# Why would the lognormal width of electromigration lifetimes depend on temperature?

I am working through a model of capped Cu lines in which atoms move along the interface between the copper and its cap, and the quality of that interface differs from line to line. The lifetimes from a hot, high-current test are to be fitted with a lognormal distribution and extrapolated to use conditions. My plan was to shift the median with an Arrhenius factor and keep the fitted width.

I have now been told that, if the activation energy has a standard deviation $s_E$, the width obeys

$$s^2=s_0^2+\left(\frac{s_E}{kT}\right)^2$$

and is larger at the use temperature. Which assumptions does this need? Why is the distribution still lognormal, and why do the squares add? And how wrong would my plan be for the earliest failures?

## Answer

The lifetime contains the activation energy $E$ in the factor $\exp(E/kT)$, so its logarithm contains the term $E/kT$. A spread $s_E$ in energy is therefore a spread $s_E/kT$ in log lifetime. If this term and the rest of the log lifetime are independent and normal, their sum is normal and their variances add. The steps below prove this and then work out what it does to an extrapolation.

### Conventions and premises

Logarithms are natural, $T$ is the absolute temperature of the line, $k$ is Boltzmann's constant and $\beta=1/kT$. A lifetime $t$ is *lognormal* with median $t_{50}$ and width $s$ if $\ln(t/t_{50})$ is normal with mean zero and standard deviation $s$; the width is a pure number. The standard normal distribution function is $\Phi$, and $z_p$ is defined by $\Phi(z_p)=p$, so that $z_p<0$ for $p<1/2$.

The model rests on five premises.

1. **Transport.** A line of thickness $d$ carries a constant current density $j$ at a uniform, constant temperature. Atoms move along a single path, a layer of thickness $\delta$ at the cap interface that spans the width of the line. Their diffusivity there is $D=D_0\exp(-\beta E)$. The current exerts on each a force of magnitude $Z^*e\rho j$ toward the anode, where $Z^*$ is the magnitude of the effective charge number, $e$ the elementary charge and $\rho$ the resistivity. No stress gradient opposes this force.
2. **Failure.** No atoms enter at the cathode end. A void that fills the cross-section grows there from time zero, while a conducting liner carries the current past it. The line fails when the void reaches a length $\ell$.
3. **Interface quality.** Each line has one value of $E$, the same along its length and independent of time, temperature and current. Over the population, $E$ is normal with mean $\bar E$ and standard deviation $s_E>0$.
4. **Other factors.** The product $A$ of all the remaining factors in the lifetime is lognormal, with a width $s_0>0$ that does not depend on temperature or current.
5. **Independence.** $A$ and $E$ are statistically independent.

The normal law of premise 3 assigns a negative barrier to a fraction $p_-=\Phi(-\bar E/s_E)$ of the lines. Any probability in the whole population is a weighted mean of its values among the lines with positive and with negative barriers, with weights $1-p_-$ and $p_-$. Removing the latter therefore changes it by at most $p_-$. The integrals below run over the whole real axis, and $p_-$ is evaluated in the illustration.

### Step 1: the lifetime of one line

By the Einstein relation, which holds for a drift linear in the force, the mobility of an atom is $D/kT$. The atoms in the interface layer thus drift at

$$v=\frac{D}{kT}\,Z^*e\rho j .$$

Per unit width of the line, they carry away a volume $v\delta$ per unit time. The void has a volume $d$ per unit width and unit length, so it lengthens at the constant rate $v\delta/d$. It reaches the length $\ell$ at the time $t=\ell d/(v\delta)$, which is

$$t=A\exp(\beta E),\qquad A=\frac{\ell\,d\,kT}{\delta\,D_0\,Z^*e\rho\,j}. \tag{1}$$

This identifies the prefactor $A$ of premise 4. The statistical steps that follow use the form $t=A\exp(\beta E)$ together with premises 3 to 5.

### Step 2: the logarithm is a sum of two normal terms

Write the prefactor and the energy of a given line as

$$A=A_{50}(T,j)\exp(x),\qquad E=\bar E+\varepsilon ,$$

where $A_{50}$ is the median prefactor. By premise 4, $x$ is normal with mean zero and standard deviation $s_0$. By premise 3, $\varepsilon$ is normal with mean zero and standard deviation $s_E$. Define a reference time

$$t_{50}=A_{50}\exp(\beta\bar E), \tag{2}$$

which step 3 will show to be the median lifetime. Dividing (1) by (2) and taking the logarithm gives

$$y\equiv\ln\frac{t}{t_{50}}=x+q,\qquad q=\beta\varepsilon . \tag{3}$$

At a given temperature $\beta$ is the same for every line. Substituting $\varepsilon=q/\beta$ and $d\varepsilon=dq/\beta$ in the normal density of $\varepsilon$ gives

$$\frac{1}{\sqrt{2\pi}\,s_E}\exp\left(-\frac{\varepsilon^2}{2s_E^2}\right)d\varepsilon=\frac{1}{\sqrt{2\pi}\,b}\exp\left(-\frac{q^2}{2b^2}\right)dq,\qquad b=\frac{s_E}{kT}.$$

So $q$ is normal with standard deviation $b$. This is the step at which temperature enters the width: the distribution of energies is fixed, but the log lifetime measures those energies in units of $kT$.

### Step 3: the distribution of the sum

By premise 5, the joint density of $x$ and $q$ is the product of their separate densities. Change variables from $(x,q)$ to $(y,q)$ with $x=y-q$. The Jacobian is 1, so the joint density of $y$ and $q$ is

$$g(y,q)=\frac{1}{2\pi s_0b}\exp\left\{-\frac12\left[\frac{(y-q)^2}{s_0^2}+\frac{q^2}{b^2}\right]\right\}.$$

To integrate over $q$, first order the square bracket in powers of $q$:

$$\frac{(y-q)^2}{s_0^2}+\frac{q^2}{b^2}=\left(\frac1{s_0^2}+\frac1{b^2}\right)q^2-\frac{2y}{s_0^2}\,q+\frac{y^2}{s_0^2}.$$

Introduce the abbreviations $s^2=s_0^2+b^2$ and $c=s_0b/s$. The coefficient of $q^2$ is then $1/c^2$, and completing the square gives

$$\frac{1}{c^2}\left(q-\frac{b^2y}{s^2}\right)^2+\frac{y^2}{s_0^2}-\frac{b^2y^2}{s_0^2s^2}.$$

The last two terms combine to $y^2(s^2-b^2)/(s_0^2s^2)=y^2/s^2$. Since $s_0b=sc$, the normalising constant splits as well, and the joint density becomes a product:

$$g(y,q)=\frac{\exp\left(-y^2/2s^2\right)}{\sqrt{2\pi}\,s}\times\frac{\exp\left[-(q-b^2y/s^2)^2/2c^2\right]}{\sqrt{2\pi}\,c}. \tag{4}$$

For each $y$, the second factor is a normalised normal density in $q$, so its integral over $q$ is 1. The first factor is therefore the density of $y$, and $y$ is normal with mean zero and variance $s^2$.

Returning to the lifetime with $dy=dt/t$, the probability density $f$ and the failed fraction $F$ are

$$f(t)=\frac{1}{\sqrt{2\pi}\,s\,t}\exp\left[-\frac{\ln^2(t/t_{50})}{2s^2}\right],\qquad F(t)=\Phi\left(\frac{\ln(t/t_{50})}{s}\right). \tag{5}$$

Because $F(t_{50})=\Phi(0)=1/2$, the time (2) is the median. The lifetimes are lognormal, with the width

$$\boxed{\,s^2=s_0^2+\left(\frac{s_E}{kT}\right)^2\,} \tag{6}$$

The reason that squares add can be read from (3). The population average of $y^2$ is $\langle x^2\rangle+2\langle xq\rangle+\langle q^2\rangle$, and independence makes the cross term $\langle x\rangle\langle q\rangle=0$. Independence thus fixes the variance, and the normal form of the two terms supplies the lognormal shape. The same argument can be applied repeatedly inside $A$. If its factors in (1) are independent and lognormal, then $s_0^2$ is the sum of their squared widths, since each enters with the power $+1$ or $-1$.

### Step 4: the width grows on cooling

Define the share of the variance that comes from the activation energy,

$$\eta=\frac{b^2}{s^2},\qquad 0<\eta<1 .$$

Differentiating (6) with $s_0$ and $s_E$ held constant, as premises 3 and 4 require, gives

$$\frac{ds}{dT}=-\frac{s_E^2}{k^2T^3s}<0,\qquad \frac{d\ln s}{d\ln T}=-\eta . \tag{7}$$

The width therefore rises steadily as the temperature falls. The current density does not appear in (6), so a change of current moves the median and leaves the width as it is.

Label the accelerated test by $a$ and the use condition by $u$, with $T_u<T_a$. Since $b_u=b_aT_a/T_u$, equation (6) gives $s_u^2=s_a^2+b_a^2\,(T_a^2/T_u^2-1)$, or

$$\frac{s_u}{s_a}=\sqrt{1+\eta_a\left(\frac{T_a^2}{T_u^2}-1\right)} . \tag{8}$$

As $\eta_a$ lies between 0 and 1,

$$s_a<s_u<s_a\,\frac{T_a}{T_u}. \tag{9}$$

Keeping the test width corresponds to the lower end of this interval, the limit in which the activation energy does not vary. The upper end is the limit in which it causes all of the scatter.

### Step 5: what this does to early failures

Let $t_p$ be the time by which a fraction $p$ of the lines has failed; the median keeps its name $t_{50}$. Solving $F(t_p)=p$ with (5) gives

$$t_p=t_{50}\exp(z_ps). \tag{10}$$

The acceleration factor for that fraction is the ratio of its use time to its test time. From (2) and (10),

$$\mathrm{AF}_p=\mathrm{AF}_{50}\exp\left[z_p(s_u-s_a)\right],\qquad \mathrm{AF}_{50}=\frac{A_{50,u}}{A_{50,a}}\exp\left[\bar E(\beta_u-\beta_a)\right]. \tag{11}$$

The median is accelerated according to the mean activation energy, whatever the value of $s_E$. To obtain it, the Arrhenius factor in your plan must be taken with $\bar E$ and multiplied by the prefactor ratio $A_{50,u}/A_{50,a}$, which carries the dependence of (1) on current and its remaining dependence on temperature. Every fraction below one half has a smaller acceleration factor than the median.

With the median shifted in this way, keeping the test width multiplies every test time by $\mathrm{AF}_{50}$, and so predicts $\tilde t_p=t_{50,u}\exp(z_ps_a)$. For $p<1/2$ this exceeds the model's lifetime by the factor

$$R_p=\frac{\tilde t_p}{t_{p,u}}=\exp\left[\,|z_p|\,(s_u-s_a)\right]>1, \tag{12}$$

which grows as $p$ decreases. The same error can be expressed as a failed fraction. Inserting $\tilde t_p$ in (5) at the use condition gives

$$F_u(\tilde t_p)=\Phi\left(z_p\,\frac{s_a}{s_u}\right)>p, \tag{13}$$

where the inequality holds because $z_p$ is negative and $s_a/s_u<1$.

The smaller acceleration of the early failures can be traced to the lines that make them up. The second factor in (4) is the conditional density of $q$ among the lines that fail at a given $y$, and its mean is $b^2y/s^2$. At the time $t_p$ we have $y=z_ps$, and $\varepsilon=q/\beta$, so the lines failing at that time have the mean activation energy

$$E_p=\bar E+z_p\,\frac{\beta s_E^2}{s}=\bar E+z_p\,s_E\sqrt{\eta}. \tag{14}$$

For $p<1/2$ this lies below $\bar E$: the early failures are drawn preferentially from the poor interfaces. The same energy is the Arrhenius slope of $t_p$ once the median prefactor is divided out. Indeed $\ln(t_p/A_{50})=\beta\bar E+z_ps$ and $ds/d\beta=\beta s_E^2/s$, so at fixed $p$

$$\frac{d}{d\beta}\ln\frac{t_p}{A_{50}}=E_p .$$

### Step 6: separating the two contributions

By (5), the lifetimes at one temperature determine $s$ but not its division into $s_0$ and $s_E$. Equation (6) makes $s^2$ a linear function of $\beta^2$, with slope $s_E^2$ and intercept $s_0^2$. Widths $s_1$ and $s_2$ at two temperatures $T_1<T_2$ therefore give

$$s_E^2=\frac{s_1^2-s_2^2}{\beta_1^2-\beta_2^2},\qquad s_0^2=\frac{\beta_1^2s_2^2-\beta_2^2s_1^2}{\beta_1^2-\beta_2^2}. \tag{15}$$

Suppose that two independent samples of $N$ lines each, one at each temperature, are run until every line has failed. Let $\hat s^2$ be the unbiased sample variance of the log lifetimes. For a normal sample, $(N-1)\hat s^2/s^2$ has the chi-squared distribution with $N-1$ degrees of freedom, whose variance is $2(N-1)$. Hence $\hat s^2$ has the variance $2s^4/(N-1)$.

The variances of the two independent estimates add in the numerator of the first formula in (15). The estimate of $s_E^2$ thus has a relative standard error $\nu$ given by

$$\nu=\frac{1}{s_1^2-s_2^2}\sqrt{\frac{2(s_1^4+s_2^4)}{N-1}},\qquad\text{so that}\qquad N=1+\frac{2(s_1^4+s_2^4)}{\nu^2(s_1^2-s_2^2)^2}. \tag{16}$$

### Step 7: the role of independence

To see what premise 5 contributes, replace it for this step by the premise that $x$ and $\varepsilon$ are jointly normal with a correlation coefficient $r$, where $|r|<1$. The variable $x'=x-rs_0\varepsilon/s_E$ then has zero covariance with $\varepsilon$ and has the variance $s_0^2(1-r^2)$. Jointly normal variables with zero covariance are independent, so step 3 applies to the sum

$$y=x'+(\beta s_E+rs_0)\,\frac{\varepsilon}{s_E}.$$

The lifetimes are again lognormal, now with

$$s^2=s_0^2(1-r^2)+(\beta s_E+rs_0)^2=s_0^2+2rs_0\,\frac{s_E}{kT}+\left(\frac{s_E}{kT}\right)^2. \tag{17}$$

The derivative of $s^2$ with respect to $\beta$ is $2s_E(\beta s_E+rs_0)$. For $r\ge0$ it is positive, and cooling widens the distribution at every temperature. For $r<0$, meaning that lines with higher barriers tend to have smaller prefactors, the width has a minimum at $kT=s_E/(|r|s_0)$. Above that temperature cooling narrows the distribution, and below it cooling widens it. Equation (6) is the case $r=0$, which is used from here on.

### Numerical illustration

Take a model population of capped Cu lines that obeys premises 1 to 5. Its assumed parameters are a mean activation energy $\bar E$ = 0.90 eV, a spread $s_E$ = 0.030 eV from the variable cap interface, a residual width $s_0$ = 0.30, and a median test lifetime of 100 hours. Assume also that $Z^*\rho$, $D_0$ and the lengths in (1) do not depend on temperature or current, so that $A_{50}\propto T/j$. All the results below belong to this model. The mean energy lies 30 standard deviations above zero, which makes $p_-$ = 4.9 × 10⁻¹⁹⁸.

The test runs at 573 K and 2 × 10⁶ A/cm², and the lines are used at 378 K and 5 × 10⁵ A/cm². With a second test at 523 K included, equation (6) gives these widths:

| Condition | $T$ (K) | $kT$ (meV) | $s_E/kT$ | $s$ | $\eta$ |
|---|---|---|---|---|---|
| Test | 573 | 49.4 | 0.608 | 0.678 | 0.804 |
| Second test | 523 | 45.1 | 0.666 | 0.730 | 0.831 |
| Use | 378 | 32.6 | 0.921 | 0.969 | 0.904 |

From test to use the width grows by 43%, and it stays below the bound of 1.03 set by (9). Between the two tests it grows by 7.8%. By (16), determining $s_E^2$ from these two tests with a relative standard error of 25% takes about 2900 lines at each temperature.

The median acceleration factor (11) becomes

$$\mathrm{AF}_{50}=\frac{T_u}{T_a}\,\frac{j_a}{j_u}\exp\left[\frac{\bar E}{k}\left(\frac1{T_u}-\frac1{T_a}\right)\right],$$

which equals 3.20 × 10⁴. Equations (10), (12) and (14) then give the following values, with a year counted as 365.25 days.

| Failed fraction $p$ | $z_p$ | $t_p$ in test (hours) | $t_p$ in use (years) | Fixed-width estimate $\tilde t_p$ (years) | $R_p$ | $E_p$ in use (eV) |
|---|---|---|---|---|---|---|
| 1/2 | 0 | 100 | 365 | 365 | 1 | 0.900 |
| 0.01 | −2.33 | 20.7 | 38.3 | 75.4 | 1.97 | 0.834 |
| 1 × 10⁻⁴ | −3.72 | 8.05 | 9.95 | 29.4 | 2.95 | 0.794 |
| 1 × 10⁻⁶ | −4.75 | 3.99 | 3.65 | 14.6 | 3.99 | 0.764 |

For this population, multiplying every test time by $\mathrm{AF}_{50}$ reproduces the median of 365 years, but it predicts that a fraction 1 × 10⁻⁶ of the lines has failed after 14.6 years, whereas the model reaches that fraction after 3.65 years. By (13), the fraction that has failed at the predicted time is 4.4 × 10⁻⁴, which is 440 times the intended one.

The model and the fixed-width estimate agree at the median but separate more and more toward early times, where the estimate gives too few failures. The curves are the failed fraction (5) at 378 K and 5 × 10⁵ A/cm², drawn with the same median and with the widths $s_u$ = 0.969 and $s_a$ = 0.678. Their horizontal gap at $p$ = 1 × 10⁻⁶ is the factor $R_p$ = 3.99 in lifetime, and their vertical gap at $\tilde t_p$ is the factor of 440 in failed fraction.

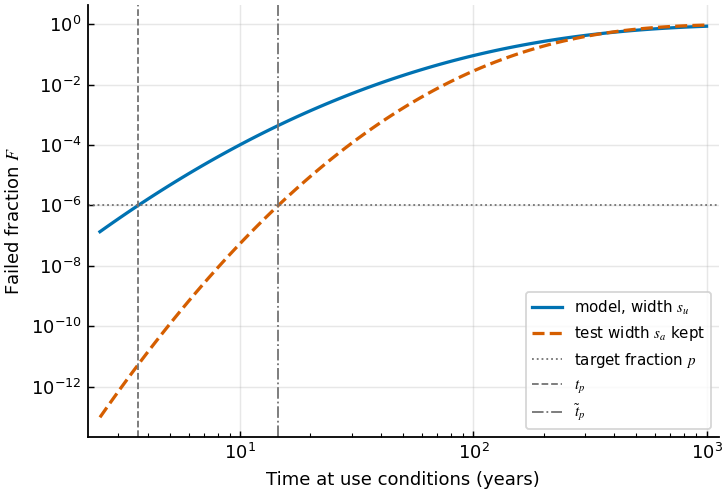

